# How much does the field raise trap leakage in a SiGe source/drain junction?

**Question**

A storage node is held by a p-channel transistor. The node side is a p-type SiGe source/drain in an n-type well, and the reverse-biased junction leaks through traps in the SiGe. A stored "0" therefore drifts upward. I want to include phonon-assisted tunnelling in the estimate. The data describe a model junction, and all values except the temperature are assumed:

| Quantity | Value |
|---|---|
| temperature $T$ | 300 K |
| field $F$, uniform where the traps sit | 5 × 10⁵ V/cm |
| electron tunnelling mass $m^*$ | 0.25 $m_e$ |
| trap depth $E_t$ below the conduction band edge | 0.4 eV |
| leakage $I_0$ without field enhancement | 10⁻¹⁷ A |
| node capacitance $C$ | 10⁻¹⁵ F |
| tolerated drift $\Delta V$ | 0.1 V |

Electron emission from the trap is the slow step of pair generation, and this junction is the only leakage path. Treat $F$ and the current as constant during the drift.

1. By what factor does the field multiply the leakage?
2. How long does the node hold its state?
3. What activation energy would an Arrhenius plot show at this field? I have seen a lowering of $3kT(F/F_\Gamma)^2$ quoted. Is that the whole shift?

---

**Answer**

The field multiplies the leakage by 53.3, the hold time drops to 0.188 s, and the apparent activation energy is 0.222 eV. The quoted lowering is the part that comes from the exponential; the prefactor adds to it.

Here $q>0$ is the elementary charge, $F>0$ is the magnitude of the field, and $k$ is Boltzmann's constant.

## From emission to an integral

Without field enhancement, the trap emits electrons at a rate $e_0\propto e^{-E_t/kT}$. Let $\varepsilon$ be the electron's energy relative to the band edge at the trap. The model has two premises:

- Phonons offer the electron for escape in the interval $d\varepsilon$ at the rate $(e_0/kT)\,e^{-\varepsilon/kT}\,d\varepsilon$.
- It then escapes with probability 1 if $\varepsilon>0$, and with the WKB tunnelling probability $P$ if $\varepsilon<0$.

The part above the edge integrates to $e_0$. Below it, write $\varepsilon=-E$ with $0<E<E_t$. The total rate is $e_0(1+\Gamma)$, where

$$\Gamma=\frac{1}{kT}\int_0^{E_t}e^{E/kT}\,P(E)\,dE .$$

In a uniform field the barrier is a triangle of height $E$ and length $E/(qF)$. With unit WKB prefactor,

$$-\ln P=\frac{2}{\hbar}\int_0^{E/qF}\sqrt{2m^*(E-qFx)}\,dx=\frac{4\sqrt{2m^*}\,E^{3/2}}{3q\hbar F}.$$

Because electron emission is the slow step, the pair generation rate, and with it the current, carries the same factor $1+\Gamma$.

## Doing the integral

The exponent of the integrand is

$$\phi(E)=\frac{E}{kT}-\frac{4\sqrt{2m^*}\,E^{3/2}}{3q\hbar F}.$$

The first term rewards tunnelling close to the trap level, which needs less heat. The second rewards tunnelling close to the band edge, where the barrier is thin. Setting $\phi'(E)=0$ gives the best compromise:

$$E_p=\frac{(q\hbar F)^2}{8m^*(kT)^2}.$$

At that energy,

$$\phi(E_p)=\frac{E_p}{3kT}=\frac{(q\hbar F)^2}{24m^*(kT)^3},\qquad \phi''(E_p)=-\frac{1}{2kT\,E_p}.$$

This suggests the field scale

$$F_\Gamma=\frac{\sqrt{24m^*(kT)^3}}{q\hbar},$$

so that $\phi(E_p)=(F/F_\Gamma)^2$ and $E_p=3kT(F/F_\Gamma)^2$.

Now apply Laplace's method: replace $\phi$ by its parabola around $E_p$ and extend the limits to $\pm\infty$. This requires a peak inside $0<E<E_t$ with little weight cut off at the ends. The Gaussian integral is $\sqrt{4\pi kT E_p}$, hence

$$\boxed{\Gamma=2\sqrt{3\pi}\,\frac{F}{F_\Gamma}\exp\!\left[\left(\frac{F}{F_\Gamma}\right)^2\right]}$$

This is the Hurkx field-enhancement factor.

## 1. Leakage

The inputs to the field scale are:

- $kT$ = 4.14 × 10⁻²¹ J = 0.0259 eV
- $m^*$ = 2.28 × 10⁻³¹ kg
- $\sqrt{24m^*(kT)^3}$ = 6.23 × 10⁻⁴⁶ kg² m³ s⁻³
- $q\hbar$ = 1.69 × 10⁻⁵³ C J s

The quotient has the unit kg m s⁻² C⁻¹ = N/C = V/m:

$F_\Gamma$ = 3.69 × 10⁷ V/m = 3.69 × 10⁵ V/cm.

Thus $F/F_\Gamma$ = 1.36, and the boxed formula gives $\Gamma$ = 52.3. The leakage becomes

$I=I_0(1+\Gamma)$ = 10⁻¹⁷ A × 53.3 = 5.33 × 10⁻¹⁶ A.

**Check of the approximation.** The peak lies at $E_p$ = 0.143 eV, which is inside the allowed range. With $x=E/kT$, the integral before Laplace's method is

$$\Gamma=\int_0^{E_t/kT}\exp\!\left[x-\frac{2x^{3/2}}{3\sqrt3\,(F/F_\Gamma)}\right]dx .$$

Numerical integration gives 50.2, within a tenth of the closed form.

The closed form stays close to the integral around this junction's field but lies above it at both ends of the plotted range, where the limits of the integral cut into the peak. The curves show the leakage factor $1+\Gamma$ against the field, with $T$ = 300 K, $m^*$ = 0.25 $m_e$ and $E_t$ = 0.4 eV held fixed.

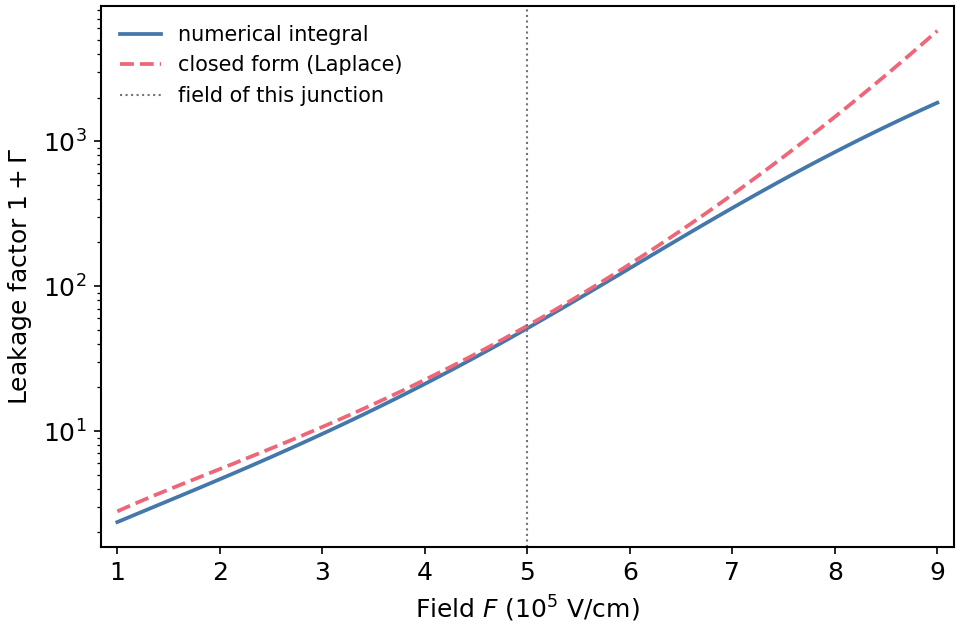

## 2. Hold time

The node may collect a charge $C\,\Delta V$ = 1.00 × 10⁻¹⁶ C. At constant current,

$$t=\frac{C\,\Delta V}{I_0(1+\Gamma)} .$$

This gives $t$ = 0.188 s. Without the field factor the estimate would have been 10.0 s.

## 3. Apparent activation energy

Let $\beta=1/kT$ and define the apparent activation energy at fixed field as $E_a=-\,d\ln I/d\beta$. Take $E_t$, $m^*$ and the prefactor of $I_0\propto e^{-\beta E_t}$ as independent of temperature. Then

$$E_a=E_t-\frac{d\ln(1+\Gamma)}{d\beta}.$$

Since $F_\Gamma\propto\beta^{-3/2}$, the exponent $(F/F_\Gamma)^2$ grows as $\beta^3$. Its derivative is

$$\frac{d}{d\beta}\left(\frac{F}{F_\Gamma}\right)^2=3kT\left(\frac{F}{F_\Gamma}\right)^2=E_p .$$

That is the lowering you have seen, and it equals the energy below the band edge at which the integrand peaks. Here it is 0.143 eV.

The factor $F/F_\Gamma$ in front of the exponential grows as $\beta^{3/2}$, which adds $\tfrac32kT$ to $d\ln\Gamma/d\beta$. The 1 in $1+\Gamma$ scales the sum by $\Gamma/(1+\Gamma)$. Altogether,

$$E_a=E_t-\frac{\Gamma}{1+\Gamma}\,kT\left[\frac32+3\left(\frac{F}{F_\Gamma}\right)^2\right].$$

The full lowering is 0.178 eV, so

$E_a$ = 0.4 eV − 0.178 eV = 0.222 eV.

Keeping the exponential's contribution alone would give 0.257 eV.

As a check, differentiate the integral for $\Gamma$ directly, before Laplace's method. The lowering is then

$$\frac{kT}{1+\Gamma}\left[\Gamma+\int_0^{E_t/kT}x\,\exp\!\left(x-\frac{2x^{3/2}}{3\sqrt3\,(F/F_\Gamma)}\right)dx\right],$$

with $\Gamma$ also taken from the integral. Numerically this is 0.181 eV, within a twentieth of the closed-form lowering.

So the trap depth has not changed: the Arrhenius slope is smaller because $\Gamma$ itself falls as the junction warms at fixed field.